# One mode, one threshold: a spin-torque auto-oscillator

Model a YIG/Pt-type microdisc by a single magnetic mode with complex amplitude $c$ and power $p=|c|^2$, scaled so that $0\le p\le 1$. Take $I>0$ for the current polarity whose spin Hall torque opposes damping:

$$\dot c=-i\omega(p)\,c-G(1+Qp)\,c+sI(1-p)\,c .$$

Here $\omega(p)$ is real and nonzero, $G>0$ and $s>0$ are constants, and $Q>-1$. Both $G$ and $sI$ are amplitude rates; power rates are twice as large.

## Step 1: Find the power equation

**Predict:** does $\omega(p)$ affect the growth of $p$?

It does not. In $\dot p=2\,\mathrm{Re}(c^*\dot c)$ the frequency term is imaginary and drops out. With $z=sI/G$,

$$\dot p=2Gp\,[(z-1)-(z+Q)p].$$

## Step 2: Solve it

**Predict:** which substitution makes this equation linear?

Use $u=1/p$, which gives $\dot u=-2G(z-1)u+2G(z+Q)$. Starting from $0<p_i\le1$, for $z\ne1$,

$$\frac1{p(t)}=\frac{z+Q}{z-1}+\left(\frac1{p_i}-\frac{z+Q}{z-1}\right)e^{-2G(z-1)t}.$$

- **For $z>1$,** the exponential vanishes at long times and $p\to p_0$, with

$$p_0=\frac{z-1}{z+Q}.$$

- **For $0\le z<1$,** the exponential grows. Its coefficient is positive because $1/p_i\ge1$ and $(z+Q)/(1-z)>-1$. Hence $p\to0$.
- **For $z=1$,** $1/p=1/p_i+2G(1+Q)t$, so again $p\to0$.

Sustained oscillation therefore requires $I>I_{\rm th}=G/s$.

## Step 3: Put in numbers

Assume $G$ = 10⁷ s⁻¹, $s$ = 2 × 10⁹ A⁻¹ s⁻¹ and $Q$ = 2 for the model disc. Drive it with $I$ = 7.5 mA from $p_i$ = 0.001.

**Predict:** is this current above threshold?

| Quantity | Model value |
|---|---|
| $I_{\rm th}$ | 5 mA |
| $z$ | 1.50 |
| $p_0$ | 0.143 |

It is above threshold. Setting $p=p_0/2$ in the solution gives the time to reach half the final power:

$$t_{1/2}=\frac{\ln(p_0/p_i-1)}{2G(z-1)},$$

which is 495 ns.

## Step 4: Compare with the general balance

For a single mode with loss rate $\Gamma_+(p)$ and gain rate $\Gamma_-(p)$, $\dot p=2(\Gamma_--\Gamma_+)p$. A nonzero stationary power must satisfy $\Gamma_+(p_0)=\Gamma_-(p_0)$. Here that condition reads

$$G(1+Qp_0)=sI(1-p_0),$$

and solving it returns the same $p_0$ as the long-time limit. At this power, the loss rate is 1.29 × 10⁷ s⁻¹ and the gain rate is 1.29 × 10⁷ s⁻¹.

**Predict:** does a small power deviation $\delta p$ from $p_0$ grow or shrink?

Linearising the power equation gives $\dot{\delta p}=-2G(z-1)\,\delta p$. The deviation shrinks for $z>1$, so the circle $|c|=\sqrt{p_0}$ is a stable limit cycle, traversed at angular frequency $|\omega(p_0)|$.

## Final check

**Predict:** double $Q$ at the same current. What happens to $I_{\rm th}$ and $p_0$?

The threshold stays at $G/s$, because the nonlinear loss vanishes at $p=0$. The stationary power falls from 0.143 to 0.0909, because $Q$ enters the denominator of $p_0$.

Doubling $Q$ from 2 to 4 leaves the threshold in place but lowers the long-time power everywhere above it. The curves show this power against $z=I/I_{\rm th}$ for any start with $p_i>0$, with $G$ and $s$ held fixed. Both stay at zero up to $z=1$ and then rise continuously; the second vertical line marks the model drive, $z$ = 1.50.

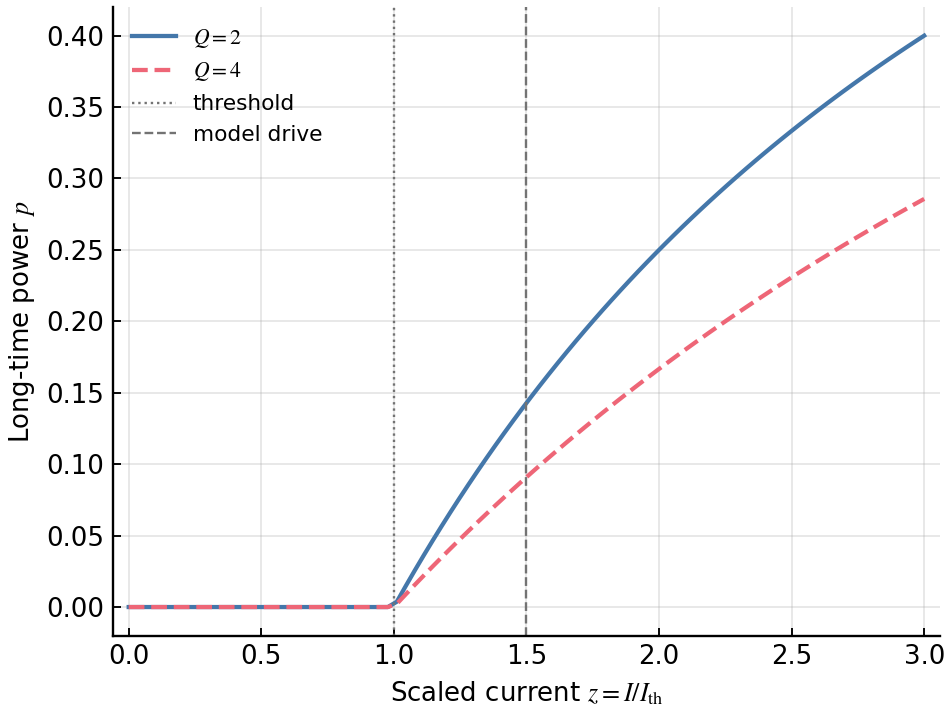

